# Cubic thickness law for isolated hemispherical islands

Let $N$ point nuclei per unit area be present on a flat substrate before the first deposition cycle, and let each grow radially by $g$ per cycle. As long as the islands do not overlap, the mean thickness after $n$ cycles and its rate of increase are

$$
h(n)=\frac{2\pi}{3}\,N g^3 n^3,\qquad G(n)=\frac{dh}{dn}=2\pi N g^3 n^2 .
$$

The derivation below starts from a local growth rule, fixes the cycle at which the law ends, and follows the growth per cycle from there to film closure for a triangular array of nuclei.

## 1. Premises and conventions

The substrate is the plane $z=0$, and the deposited oxide is a continuum of uniform density in the half-space $z\ge 0$. The number $n$ of completed cycles is dimensionless, so $g$, $h$ and $G$ are lengths. The premises are as follows.

1. **Fixed nuclei.** All nuclei exist before the first cycle, and none is added later. Their number per substrate area is $N$.
2. **Point nuclei.** The initial radius of each nucleus is zero. Section 5 replaces this premise by a finite radius.
3. **Local growth.** One cycle fills every point of the half-space $z\ge0$ that lies within a distance $g$ of the oxide already present. It deposits nothing elsewhere. The length $g$ is the same for every cycle and every place on the oxide surface.
4. **Separation.** The smallest distance between the centres of two nuclei is $s>0$, and the cycle number satisfies $2gn\le s$.

The mean thickness $h$ is the oxide volume divided by the substrate area beneath it, with bare areas included. It is the thickness of a uniform layer that holds the same volume.

## 2. The islands remain hemispheres

Place one nucleus at the origin and write

$$
B_r=\{\mathbf p:\ |\mathbf p|\le r,\ z\ge 0\}
$$

for the solid hemisphere of radius $r$. The claim is that one cycle turns $B_r$ into $B_{r+g}$.

First, every point of $B_{r+g}$ is filled. A point $\mathbf p$ with $|\mathbf p|\le r$ is filled already. If $r<|\mathbf p|\le r+g$ and $z\ge0$, the point $\mathbf b=r\,\mathbf p/|\mathbf p|$ belongs to $B_r$, and

$$
|\mathbf p-\mathbf b|=|\mathbf p|-r\le g .
$$

Second, no point outside $B_{r+g}$ is filled. If $\mathbf p$ lies within $g$ of some $\mathbf b\in B_r$, the triangle inequality gives

$$
|\mathbf p|\le|\mathbf b|+|\mathbf p-\mathbf b|\le r+g .
$$

Both arguments include $r=0$, so the first cycle turns a point nucleus into $B_g$. By induction, the radius after $n$ cycles is

$$
r_n=gn. \tag{1}
$$

With several nuclei, a point lies within $g$ of the combined oxide exactly when it lies within $g$ of at least one island. The oxide is therefore the union of the hemispheres obtained by growing each island by itself, and equation (1) holds for each of them. This statement does not use premise 4.

## 3. Volume and mean thickness

A horizontal cut through a hemisphere at height $z$ is a disc of radius $\sqrt{r^2-z^2}$. The volume of one island is therefore

$$
V(r)=\int_0^r \pi(r^2-z^2)\,dz
=\pi\left(r^3-\frac{r^3}{3}\right)=\frac{2\pi}{3}r^3. \tag{2}
$$

Premise 4 ensures that these volumes can be added. Suppose that a point $\mathbf p$ lay in the interiors of two islands with centres $\mathbf c_1$ and $\mathbf c_2$. Then

$$
|\mathbf c_1-\mathbf c_2|\le|\mathbf c_1-\mathbf p|+|\mathbf p-\mathbf c_2|<2r\le s,
$$

which contradicts the definition of $s$. At $2r=s$, neighbouring islands touch at a point, which has no volume.

Consider a substrate area $A$ that carries $K=NA$ complete islands. The oxide volume is $KV(r)$, so

$$
h=\frac{K\,V(r)}{A}=N\,V(r)=\frac{2\pi}{3}Nr^3 .
$$

Insertion of equation (1) gives the cubic law:

$$
h(n)=\frac{2\pi}{3}N g^3n^3,\qquad 0\le n\le\frac{s}{2g}. \tag{3}
$$

The positions of the nuclei enter through the limit on $n$, while the thickness within that limit depends on their density.

## 4. Growth per cycle

Cycles are counted in whole numbers, but equation (3) defines a smooth function of $n$. Its derivative is

$$
G(n)=\frac{dh}{dn}=2\pi N g^3n^2. \tag{4}
$$

The thickness added by the $n$th cycle is a finite difference:

$$
\Delta h_n=h(n)-h(n-1)
=\frac{2\pi}{3}Ng^3\left[n^3-(n-1)^3\right]
=2\pi Ng^3\left(n^2-n+\frac13\right). \tag{5}
$$

Division of equation (5) by equation (4) gives

$$
\frac{\Delta h_n}{G(n)}=1-\frac1n+\frac1{3n^2}. \tag{6}
$$

The derivative at the end of a cycle thus exceeds the increment of that cycle, and the ratio tends to one as $1/n$ tends to zero. The sum of the increments from the first cycle to the $n$th returns equation (3), because the differences of cubes telescope.

### Relation to the covered area

Before contact, the discs on which the islands stand do not overlap. They cover the substrate fraction

$$
\theta=\pi Nr^2=\pi Ng^2n^2. \tag{7}
$$

Equation (4) then becomes

$$
G=2\theta g. \tag{8}
$$

The factor 2 is the ratio of the curved area of a hemisphere, $2\pi r^2$, to the area of its base, $\pi r^2$. The growth per cycle is the advance $g$ multiplied by the oxide surface area per substrate area. It equals $g$ at $\theta=1/2$ and exceeds $g$ at larger coverage, although part of the substrate is still bare.

Equations (3) and (7) also give $h=\tfrac23 r\theta$. A pair of values $h$ and $\theta$ from the same cycle therefore determines the radius and the density of the islands:

$$
r=\frac{3h}{2\theta},\qquad
N=\frac{\theta}{\pi r^2}=\frac{4\theta^3}{9\pi h^2}. \tag{9}
$$

The thickness alone fixes the product $Ng^3$, because $N$ and $g$ enter equation (3) in that combination.

## 5. Nuclei of finite initial size

Let each nucleus start as a hemisphere of radius $r_0$ instead of a point. The induction of Section 2 then gives $r_n=r_0+gn$, and the mean thickness, with the initial nuclei included, is

$$
h(n)=\frac{2\pi}{3}N(r_0+gn)^3
=\frac{2\pi}{3}Ng^3n^3\left(1+\frac{r_0}{gn}\right)^3. \tag{10}
$$

The condition for no overlap becomes $2(r_0+gn)\le s$. To first order in $r_0/(gn)$, the relative excess over equation (3) is $3r_0/(gn)$. The initial size can be neglected when this quantity is small compared with one. Equation (10) is also the cubic law with $n$ replaced by $n+r_0/g$, so a finite initial radius acts as a head start of $r_0/g$ cycles.

## 6. Contact and closure on a triangular array

The end of the cubic regime depends on the arrangement of the nuclei. Let them form a triangular lattice with nearest-neighbour distance $s$. Its primitive cell has the area $\sqrt3\,s^2/2$ and holds one nucleus, so

$$
N=\frac{2}{\sqrt3\,s^2}. \tag{11}
$$

All nearest neighbours touch when $r=s/2$, at the cycle number

$$
n_c=\frac{s}{2g}. \tag{12}
$$

Equations (3), (7) and (8) give the values at contact:

$$
h_c=\frac{\pi s}{6\sqrt3},\qquad
\theta_c=\frac{\pi}{2\sqrt3},\qquad
G_c=\frac{\pi g}{\sqrt3}. \tag{13}
$$

Since $\theta_c<1$, contact precedes closure. The substrate points farthest from the nuclei are the centres of the lattice triangles, at a distance $s/\sqrt3$ from the three corners. The substrate is therefore fully covered when $r=s/\sqrt3$.

Between contact and closure, the volume shared by neighbours has to be subtracted. Second neighbours are $\sqrt3\,s$ apart and would overlap for $r>\sqrt3\,s/2$, which is beyond closure. Three mutually nearest islands have no common interior point for $r\le s/\sqrt3$, because no point is closer than $s/\sqrt3$ to all three centres. The shared volume thus consists of separate overlaps between nearest neighbours.

The vertical plane midway between two neighbours divides their overlap into two congruent pieces. Each piece is half of a spherical cap, with semicircular cuts of area $\pi(r^2-x^2)/2$ at a distance $x$ from the centre of its sphere. The overlap of one pair is

$$
V_2=2\int_{s/2}^{r}\frac{\pi}{2}(r^2-x^2)\,dx
=\frac{\pi}{24}(2r-s)^2(4r+s). \tag{14}
$$

Each nucleus has six nearest neighbours, and each pair is shared by two nuclei, which makes three pairs per nucleus. Hence, for $s/2\le r\le s/\sqrt3$,

$$
h=N\left[\frac{2\pi}{3}r^3-\frac{\pi}{8}(2r-s)^2(4r+s)\right]. \tag{15}
$$

The derivative of $(2r-s)^2(4r+s)$ with respect to $r$ is

$$
4(2r-s)(4r+s)+4(2r-s)^2=24r(2r-s).
$$

With $dr/dn=g$, the growth per cycle after contact is

$$
G=gN\left[2\pi r^2-3\pi r(2r-s)\right]=\pi gNr(3s-4r). \tag{16}
$$

At $r=s/2$ this equals $\pi gNs^2/2$, which is also the value of equation (4) at contact. The growth per cycle is therefore continuous there. Its slope is not: the derivative of $r(3s-4r)$ is $3s-8r$, which is negative for every $r\ge s/2$. The growth per cycle rises as $n^2$ up to contact and falls from contact to closure, so $G_c$ is its maximum over this range. At closure, equations (11) and (16) give

$$
G_{\mathrm{cl}}=2\pi g\left(1-\frac{4}{3\sqrt3}\right). \tag{17}
$$

## 7. Illustration: HfO₂ nuclei on basal-plane MoS₂

Consider a model array of HfO₂ nuclei on the basal plane of 2H-MoS₂. The in-plane lattice constant is $a=$ 3.16 Å at 300 K (compiled value, arXiv:1605.07067), and the surface is assumed to have this bulk period. The nuclei are assumed to occupy a triangular superlattice of period $s=qa$ with $q=$ 60, which assigns 3600 surface cells to each nucleus. The radial growth is assumed to be $g=$ 0.1 nm per cycle. The initial radius is set to zero, and the state after $n=$ 50 cycles is sought.

The spacing is $s=$ 19.0 nm, and equation (11) gives the density $N=$ 3.21 × 10¹¹ $\mathrm{cm^{-2}}$. By equation (12), contact occurs at $n_c=$ 94.8. The chosen cycle number is smaller, so equation (3) applies:

| Quantity after 50 cycles | Equation | Value |
|---|---|---|
| island radius $r$ | (1) | 5 nm |
| covered fraction $\theta$ | (7) | 0.252 |
| mean thickness $h$ | (3) | 0.841 nm |
| derivative $G$ | (4) | 0.0505 nm per cycle |
| increment of the last cycle $\Delta h_n$ | (5) | 0.0495 nm |

The covered fraction is below one half, and $G$ is accordingly smaller than $g$. At contact, equation (13) gives a mean thickness of 5.73 nm and the maximum growth per cycle, 0.181 nm. The substrate is fully covered at $n=s/(\sqrt3\,g)=$ 109, where equation (17) gives a growth per cycle of 0.145 nm. These values belong to the model array, since they rest on the assumed $q$ and $g$.

The growth per cycle exceeds $g$ already before contact, peaks in a kink at $n_c$ and then falls towards closure, whereas equation (4), continued past contact, keeps rising. The curves show $G$ against $n$ from the first cycle to closure for the model array, with $s=$ 19.0 nm and $g=$ 0.1 nm per cycle held fixed.

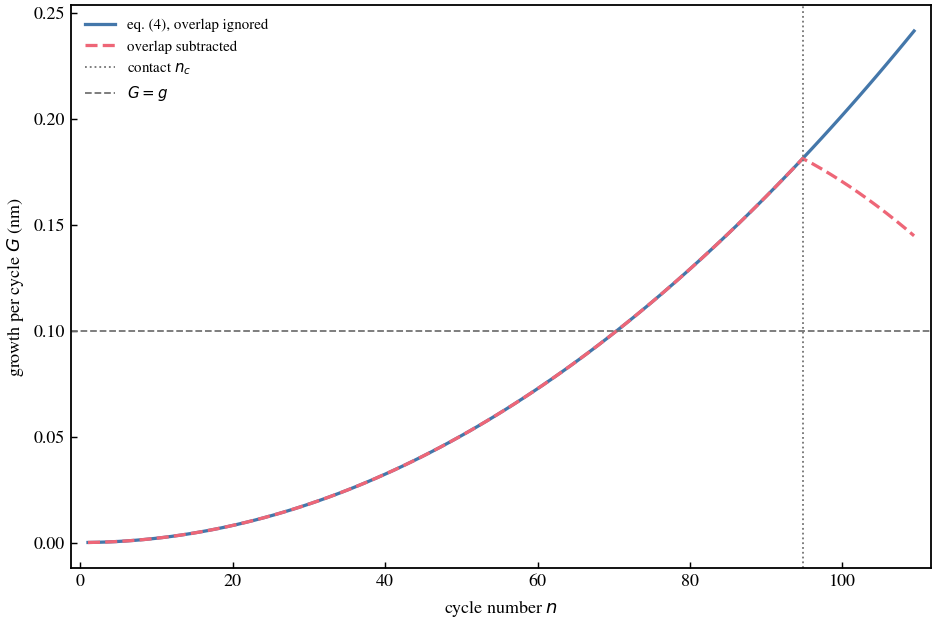

